\paragraph{What the slope is.}
Electrons tunnel from a metal into the conduction band of a dielectric in which the electric field has magnitude $F$. Suppose that the current density at weak field takes the form
\begin{equation}
J\simeq A F^{2}\exp\left(-\frac{B}{F}\right),
\label{eq:fn}
\end{equation}
where $A$ and $B$ do not depend on $F$ and the sign $\simeq$ means that the ratio of the two sides tends to one as $F\to0$. The graph of $\ln(J/F^{2})$ against $1/F$ then approaches a straight line of slope $-B$, and we call the positive quantity $B$ the Fowler--Nordheim slope. We show that Eq.~\eqref{eq:fn} holds for a dielectric with two coupled bands, calculate its $B$, and compare it with the value $B_0$ for a single parabolic band with the same band-edge mass and the same barrier height.

\paragraph{Premises and signs.}
The metal fills $x<0$ and the dielectric fills $x>0$. The elementary charge is $q>0$. The barrier height $\phi$ is an energy, measured from the Fermi level $E_F$ of the metal up to the conduction-band edge of the dielectric at $x=0$. The band gap is $E_g$, and $0<\phi<E_g$. We adopt the following model.
\begin{enumerate}
\item The field is uniform and pulls electrons towards positive $x$. There is no trapped charge and no image potential, so the conduction-band edge lies at $E_c(x)=E_F+\phi-qFx$.
\item Tunnelling conserves the total energy $W$ and the wave vector $\mathbf{k}_\parallel$ parallel to the interface. Traps and scattering take no part.
\item The metal is at zero temperature and offers one incident state per spin at each $W\le E_F$ and each $\mathbf{k}_\parallel$. We count the states whose energy lies in the gap of the dielectric at $x=0$. Electrons that reach the conduction band are collected, and none return.
\item The dielectric has the isotropic two-band dispersion of Eq.~\eqref{eq:disp}, applied locally at each $x$.
\item The transmission probability has the WKB form $T=e^{-G}$ with unit prefactor, where $G$ is twice the integral of the decay constant along $x$ through the forbidden region.
\end{enumerate}
The depth of an electron below the local conduction-band edge is $E=E_c(x)-W$. It is positive in the gap and negative in the conduction band.

\paragraph{Where the dispersion comes from, and which mass it contains.}
Measure energies from the middle of the gap, and couple a conduction state to a valence state by a term linear in the magnitude $k$ of the wave vector, with a real constant $P$:
\begin{equation}
H=\begin{pmatrix}E_g/2 & Pk\\ Pk & -E_g/2\end{pmatrix}.
\end{equation}
The eigenvalues $\lambda$ satisfy $\lambda^{2}=E_g^{2}/4+P^{2}k^{2}$. For small $k$ they are $\pm(E_g/2+P^{2}k^{2}/E_g)$, so both band edges have the same effective mass, $m=\hbar^{2}E_g/(2P^{2})$. A state at depth $E$ has $\lambda=E_g/2-E$, which gives $P^{2}k^{2}=-E(E_g-E)$. Writing $k^{2}=-\kappa^{2}$ and eliminating $P$ in favour of $m$, we obtain
\begin{equation}
\kappa^{2}=\frac{2m}{\hbar^{2}}\,E\left(1-\frac{E}{E_g}\right).
\label{eq:disp}
\end{equation}
The decay constant $\kappa$ vanishes at both band edges and is largest at midgap. For $E<0$ the same equation describes the propagating states of the conduction band. Letting $E_g\to\infty$ at fixed $m$ gives the parabolic law $\kappa_0^{2}=2mE/\hbar^{2}$. Throughout the gap $\kappa/\kappa_0=\sqrt{1-E/E_g}<1$: at equal depth and equal band-edge mass, the wave decays more slowly in the two-band dielectric.

\paragraph{Why the field factors out of the exponent.}
For an electron with parallel wave vector $\mathbf{k}_\parallel$, isotropy gives $k^{2}=k_\parallel^{2}-\kappa_x^{2}$, where $\kappa_x$ is the decay constant along $x$. Hence $\kappa_x^{2}=\kappa^{2}+k_\parallel^{2}$. Introduce the dimensionless quantities
\begin{equation}
u=\frac{\phi}{E_g},\qquad s=\frac{E}{E_g},\qquad
w=\frac{\phi+E_F-W}{E_g},\qquad
\tau=\frac{\hbar^{2}k_\parallel^{2}}{2mE_g}.
\label{eq:scaled}
\end{equation}
Here $w$ is the value of $s$ at the interface. The states counted in premise 3 have $u\le w\le1$, with $w=u$ at the Fermi level. In these variables
\begin{equation}
\kappa_x=\frac{\sqrt{2mE_g}}{\hbar}\,\sqrt{s(1-s)+\tau}.
\end{equation}
As the electron advances, $s$ falls linearly from $w$. The forbidden region ends at the lower zero of the radicand, $s_t=\tfrac12-r$, where $r=\sqrt{\tfrac14+\tau}$. For $\tau=0$ this turning point is $s_t=0$, and an electron at the Fermi level reaches it at $x_t=\phi/(qF)$.

By premise 1, $dx=-E_g\,ds/(qF)$. The minus sign reverses the limits of integration, and $G=2\int\kappa_x\,dx$ becomes
\begin{equation}
G=\frac{F_g}{F}\,I(w,\tau),\qquad
F_g=\frac{2\sqrt{2m}\,E_g^{3/2}}{q\hbar},\qquad
I(w,\tau)=\int_{s_t}^{w}\sqrt{s(1-s)+\tau}\;ds.
\label{eq:G}
\end{equation}
Neither the integrand nor the limits of $I$ contain $F$. Changing the field stretches the path in space but leaves the range of depths along it unchanged. The proportionality of $G$ to $1/F$ thus follows from the uniform field and from the turning point lying inside the dielectric, and it does not require a parabolic band.

\paragraph{The integral is a segment of a circle.}
Completing the square gives $s(1-s)+\tau=r^{2}-(s-\tfrac12)^{2}$. Put $s=\tfrac12-r\cos\theta$. The square root becomes $r\sin\theta$, the differential is $ds=r\sin\theta\,d\theta$, and the turning point is at $\theta=0$. Therefore
\begin{equation}
I(w,\tau)=r^{2}\int_0^{\Theta}\sin^{2}\theta\,d\theta
=\frac{r^{2}}{2}\left(\Theta-\sin\Theta\cos\Theta\right),
\qquad \cos\Theta=\frac{\tfrac12-w}{r},
\label{eq:I}
\end{equation}
with $0<\Theta\le\pi$. We also need the two first derivatives. The derivative with respect to $w$ is the integrand at the upper limit. In the derivative with respect to $\tau$, the moving lower limit contributes nothing, because the integrand vanishes there, and the same substitution turns the remaining integral into $\tfrac12\int_0^\Theta d\theta$. Thus
\begin{equation}
\frac{\partial I}{\partial w}=\sqrt{w(1-w)+\tau},\qquad
\frac{\partial I}{\partial\tau}
=\frac12\int_{s_t}^{w}\frac{ds}{\sqrt{s(1-s)+\tau}}=\frac{\Theta}{2}.
\label{eq:derivs}
\end{equation}
Both are positive for $w<1$. Among the occupied states, $G$ is therefore smallest at $w=u$, $\tau=0$, that is, for an electron at the Fermi level moving normal to the interface.

For this electron $r=\tfrac12$ and $\cos\Theta=1-2u$. It follows that $\Theta=2\arcsin\sqrt u$ and $\sin\Theta=2\sqrt{u(1-u)}$. Denoting the values of $I$ and of its two derivatives at this point by $I_0$, $I_w$ and $I_\tau$, we have
\begin{equation}
I_0=\frac14\left[\arcsin\sqrt u-(1-2u)\sqrt{u(1-u)}\right],\qquad
I_w=\sqrt{u(1-u)},\qquad I_\tau=\arcsin\sqrt u.
\label{eq:corner}
\end{equation}

\paragraph{Why one electron sets the slope of the whole current.}
The current is a sum over states, so the exponent of one state has still to be connected with $B$. Including spin, the metal has $2\,d^{3}k/(2\pi)^{3}$ states per unit volume in an element $d^{3}k$ of its wave-vector space. Each moves towards the interface with velocity $v_x=\hbar^{-1}\partial W/\partial k_x$. Since $v_x\,dk_x=dW/\hbar$, the dispersion of the metal drops out, and the magnitude of the current density is
\begin{equation}
J=\frac{2q}{(2\pi)^{3}\hbar}\int dW\int d^{2}k_\parallel\;e^{-G}.
\end{equation}
By Eq.~\eqref{eq:scaled}, $|dW|=E_g\,dw$, and integration over the direction of $\mathbf{k}_\parallel$ replaces $d^{2}k_\parallel$ by $2\pi k_\parallel\,dk_\parallel=(2\pi mE_g/\hbar^{2})\,d\tau$. The mass here is that of the dielectric, because it enters through the definition of $\tau$. We obtain
\begin{equation}
J=\frac{qmE_g^{2}}{2\pi^{2}\hbar^{3}}\int_u^1dw\int_0^\infty d\tau\,
\exp\left[-\frac{F_g}{F}\,I(w,\tau)\right].
\label{eq:J}
\end{equation}
The integral converges: $\Theta$ tends to $\pi/2$ at large $\tau$, so $I$ grows linearly with $\tau$ there.

For $0<u<1$, the function $I$ is smooth near the corner $(u,0)$ of the domain, takes its least value at that corner, and has positive first derivatives there. These are the conditions of Laplace's method for a minimum on the boundary. Put $w=u+(F/F_g)\xi$ and $\tau=(F/F_g)\eta$. Taylor expansion gives
\begin{equation}
\frac{F_g}{F}\,I(w,\tau)=\frac{F_g}{F}\,I_0+I_w\,\xi+I_\tau\,\eta+O\!\left(\frac{F}{F_g}\right).
\end{equation}
As $F\to0$ at fixed $u$, the last term vanishes and the upper limit of $\xi$ moves to infinity. The integrals over $\xi$ and $\eta$ then give $1/I_w$ and $1/I_\tau$, and the change of variables supplies the factor $(F/F_g)^{2}$. This establishes Eq.~\eqref{eq:fn}, with
\begin{equation}
B=F_gI_0,\qquad
A=\frac{qmE_g^{2}}{2\pi^{2}\hbar^{3}F_g^{2}I_wI_\tau}
=\frac{q^{3}}{16\pi^{2}\hbar E_gI_wI_\tau},
\label{eq:AB}
\end{equation}
where we used $F_g^{2}=8mE_g^{3}/(q^{2}\hbar^{2})$. One power of $F$ in Eq.~\eqref{eq:fn} comes from the range of energies that contribute, and the other from the range of $k_\parallel^{2}$. The sum over states fixes $A$, while $B/F$ is the exponent of the single most penetrating electron.

\paragraph{The parabolic reference and the correction factor.}
Let $E_g\to\infty$ at fixed $\phi$ and $m$, so that $u\to0$. The integral in Eq.~\eqref{eq:G} gives $I_0\to\int_0^u\sqrt s\,ds=\tfrac23u^{3/2}$ to leading order, and Eq.~\eqref{eq:corner} gives $I_wI_\tau/u\to1$. The gap cancels from Eq.~\eqref{eq:AB}, leaving
\begin{equation}
B_0=\frac{4\sqrt{2m}\,\phi^{3/2}}{3q\hbar},\qquad
A_0=\frac{q^{3}}{16\pi^{2}\hbar\phi}.
\label{eq:parabolic}
\end{equation}
At finite gap $B_0=\tfrac23F_gu^{3/2}$ is the same quantity written differently. The ratio of the slopes is therefore a function of $u$, with no further dependence on the mass or the field:
\begin{equation}
g(u)\equiv\frac{B}{B_0}
=\frac{3}{8u^{3/2}}\left[\arcsin\sqrt u-(1-2u)\sqrt{u(1-u)}\right].
\label{eq:g}
\end{equation}
The ratio of the prefactors is
\begin{equation}
a(u)\equiv\frac{A}{A_0}=\frac{\sqrt u}{\sqrt{1-u}\,\arcsin\sqrt u}
=1+\frac u3+O(u^{2}).
\label{eq:a}
\end{equation}
The expansion follows from $(1-u)^{-1/2}=1+u/2+O(u^{2})$ and $\arcsin\sqrt u/\sqrt u=1+u/6+O(u^{2})$. Because $a$ does not depend on $F$, it shifts the line $\ln(J/F^{2})$ vertically and leaves its slope unchanged.

\paragraph{Where three tenths comes from.}
To expand $g$, return to the integral $I_0=\int_0^u\sqrt{s(1-s)}\,ds$ and put $s=uz$, so that $z=E/\phi$ is the depth as a fraction of the barrier height. Division by $\tfrac23u^{3/2}$ gives
\begin{equation}
g(u)=\int_0^1\frac32\sqrt z\,\sqrt{1-uz}\;dz.
\label{eq:average}
\end{equation}
The weight $\tfrac32\sqrt z$ integrates to one. Thus $g$ is the average of the local ratio $\kappa/\kappa_0=\sqrt{1-uz}$, each slice of the barrier being weighted by its share of the parabolic exponent. The moments of this weight are
\begin{equation}
\langle z^{n}\rangle=\frac32\int_0^1z^{n+1/2}\,dz=\frac{3}{2n+3}.
\end{equation}
The binomial series reads
\begin{equation}
\sqrt{1-y}=1-\sum_{n=1}^{\infty}c_ny^{n},\qquad
c_n=\frac{1}{(2n-1)\,4^{n}}\binom{2n}{n},
\end{equation}
with $c_1=\tfrac12$, $c_2=\tfrac18$ and $c_3=\tfrac1{16}$. All $c_n$ are positive, and letting $y\to1$ shows that their sum is one. By the Weierstrass test the series converges uniformly for $0\le y\le1$, so we may put $y=uz$ and integrate term by term:
\begin{equation}
g(u)=1-\sum_{n=1}^{\infty}\frac{3c_n}{2n+3}\,u^{n}
=1-\frac{3}{10}u-\frac{3}{56}u^{2}-\frac{1}{48}u^{3}-\cdots.
\label{eq:series}
\end{equation}
Under premises 1 to 5 and for $\phi\ll E_g$, the Fowler--Nordheim slope is therefore
\begin{equation}
\boxed{\;B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3q\hbar}
\left[1-\frac{3\phi}{10E_g}+O\!\left(\frac{\phi^{2}}{E_g^{2}}\right)\right].\;}
\label{eq:result}
\end{equation}
The coefficient is the product of two numbers. The factor $\tfrac12$ comes from the square root that turns $\kappa^{2}$ into $\kappa$. The factor $\langle z\rangle=\tfrac35$ says that the weighted mean depth of the tunnelling electron is $3\phi/5$. This exceeds the spatial mean $\phi/2$ because the deep part of the barrier, next to the metal, carries more weight than the shallow part.

\paragraph{How far below the gap the barrier has to be.}
Define the remainder $\delta(u)=1-3u/10-g(u)$. By Eq.~\eqref{eq:series}, $\delta/u^{2}$ is a power series in $u$ with positive coefficients, so it increases with $u$. Its limit at $u=0$ is $3/56$. At $u=1$ the series still converges, and Eq.~\eqref{eq:g} gives $g(1)=3\pi/16$. Hence, for $0<u<1$,
\begin{equation}
\frac{3}{56}\,u^{2}<\delta(u)<\left(\frac{7}{10}-\frac{3\pi}{16}\right)u^{2},
\label{eq:bound}
\end{equation}
where the two coefficients are 0.0536 and 0.111. The first-order formula thus overestimates $B$, and the true slope of the model lies between $3\pi B_0/16$ and the first-order value. The upper bound shows that the first-order factor is within one hundredth of $g$ for $u$ up to 0.30.

How far does the slope depart from its first-order value as the barrier height approaches the gap? The figure shows $B/B_0=g(u)$, which depends on no other parameter, between the first-order line $1-3u/10$ and the lower bound on $g$ that follows from Eq.~\eqref{eq:bound}. The three curves stay close together up to the marked value $u=0.30$, beyond which $g$ bends increasingly below the line and meets the lower bound at $u=1$, where it equals 0.589 against the first-order value 0.700.

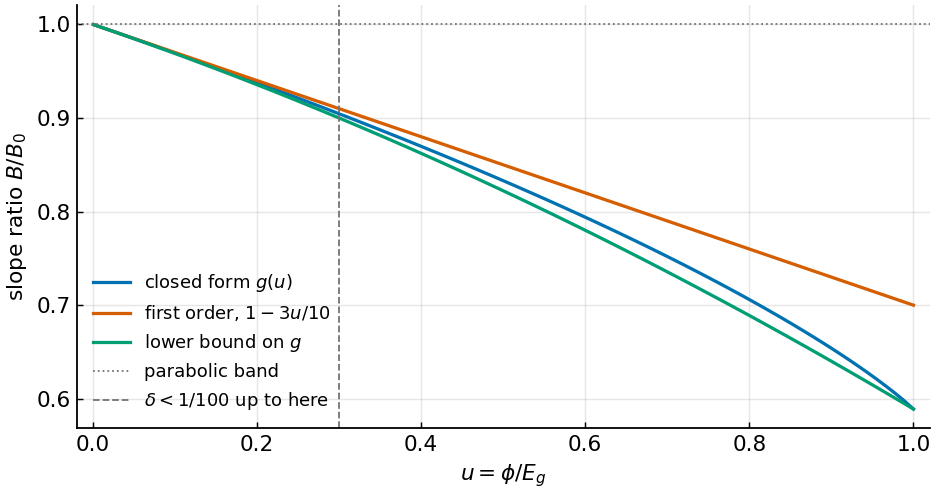

\paragraph{A small change of slope can be a large change of current.}
Dividing Eq.~\eqref{eq:fn} by its parabolic counterpart $J_0=A_0F^{2}\exp(-B_0/F)$ gives
\begin{equation}
\frac{J}{J_0}\simeq a(u)\exp\left[\frac{B_0}{F}\bigl(1-g(u)\bigr)\right]
=a(u)\exp\left[\frac{B_0}{F}\left(\frac{3u}{10}+\delta(u)\right)\right].
\label{eq:ratio}
\end{equation}
The fractional reduction of the slope appears in the exponent multiplied by $B_0/F$, which grows without limit as the field is lowered. Using the first-order slope in Eq.~\eqref{eq:fn} with the prefactor unchanged makes this weak-field form too small by the factor $\exp(B_0\delta/F)$. There are accordingly two separate conditions. The first-order slope is accurate when $u^{2}\ll1$, whereas the current calculated from it agrees with the weak-field form, Eq.~\eqref{eq:fn}, when $B_0\delta/F\ll1$ as well.

\paragraph{What a parabolic reading of the slope returns.}
Suppose that the slope $B=B_0g$ is interpreted with Eq.~\eqref{eq:parabolic}, in which it is proportional to $m^{1/2}\phi^{3/2}$. If $\phi$ is known and the mass is adjusted, the apparent mass is
\begin{equation}
m_{\mathrm{app}}=m\,g^{2}=m\left[1-\frac{3u}{5}+O(u^{2})\right].
\label{eq:mapp}
\end{equation}
If instead $m$ is known and the barrier is adjusted, the apparent barrier height is
\begin{equation}
\phi_{\mathrm{app}}=\phi\,g^{2/3}=\phi\left[1-\frac{u}{5}+O(u^{2})\right].
\label{eq:phiapp}
\end{equation}
Both lie below the values that define the model. Since $g$ decreases with $u$, two electrodes with different barrier heights on the same dielectric give different apparent masses, the higher barrier giving the smaller mass. The mass in Eq.~\eqref{eq:result} must be the band-edge mass: $m_{\mathrm{app}}$ already contains $g$, and inserting it would count the correction twice.

\paragraph{Illustration: injection from TiN into Si$_3$N$_4$.}
Represent a TiN electrode on a Si$_3$N$_4$ layer by the model above, with the assumed round parameters $\phi=2$~eV, $E_g=5$~eV and $m=0.5\,m_e$, where $m_e$ is the free-electron mass. The results that follow belong to this model and are not measured properties of the two materials. Take a field $F=6$~MV/cm in the nitride. An electron leaving the Fermi level at normal incidence reaches the conduction band at $x_t=3.33$~nm, and the layer is taken to be thick compared with this distance.

The expansion parameter is $u=0.40$. Equations \eqref{eq:parabolic}, \eqref{eq:result} and \eqref{eq:g} give, in turn, the three rows of the table.
\begin{center}
\begin{tabular}{lccc}
\hline
Treatment & $B/B_0$ & $B$ (MV/cm) & $B/F$\\
\hline
Parabolic band & 1 & 136.6 & 22.77\\
Two bands, first order & 0.880 & 120.2 & 20.04\\
Two bands, closed form & 0.870 & 118.8 & 19.80\\
\hline
\end{tabular}
\end{center}
The slope is reduced by 12.0\,\% to first order and by 13.0\,\% in closed form. The remainder $\delta=0.0103$ lies between the bounds 0.00857 and 0.0178 of Eq.~\eqref{eq:bound}. A parabolic reading of the closed-form slope would return $m_{\mathrm{app}}=0.378\,m_e$ at the assumed barrier height, or $\phi_{\mathrm{app}}=1.82$~eV at the assumed mass.

For the current we evaluate the weak-field form, Eq.~\eqref{eq:fn}. The parabolic band gives $J_0=$ 3.58~mA/cm$^{2}$, and the two-band dielectric gives $J=$ 83.0~mA/cm$^{2}$. In Eq.~\eqref{eq:ratio} their ratio, 23.2, is the product of 1.19 from the prefactor and 19.4 from the exponential. The first-order slope exceeds the closed-form slope by 1.2\,\%, and at this field it makes the weak-field form of the current too small by a factor of 1.26.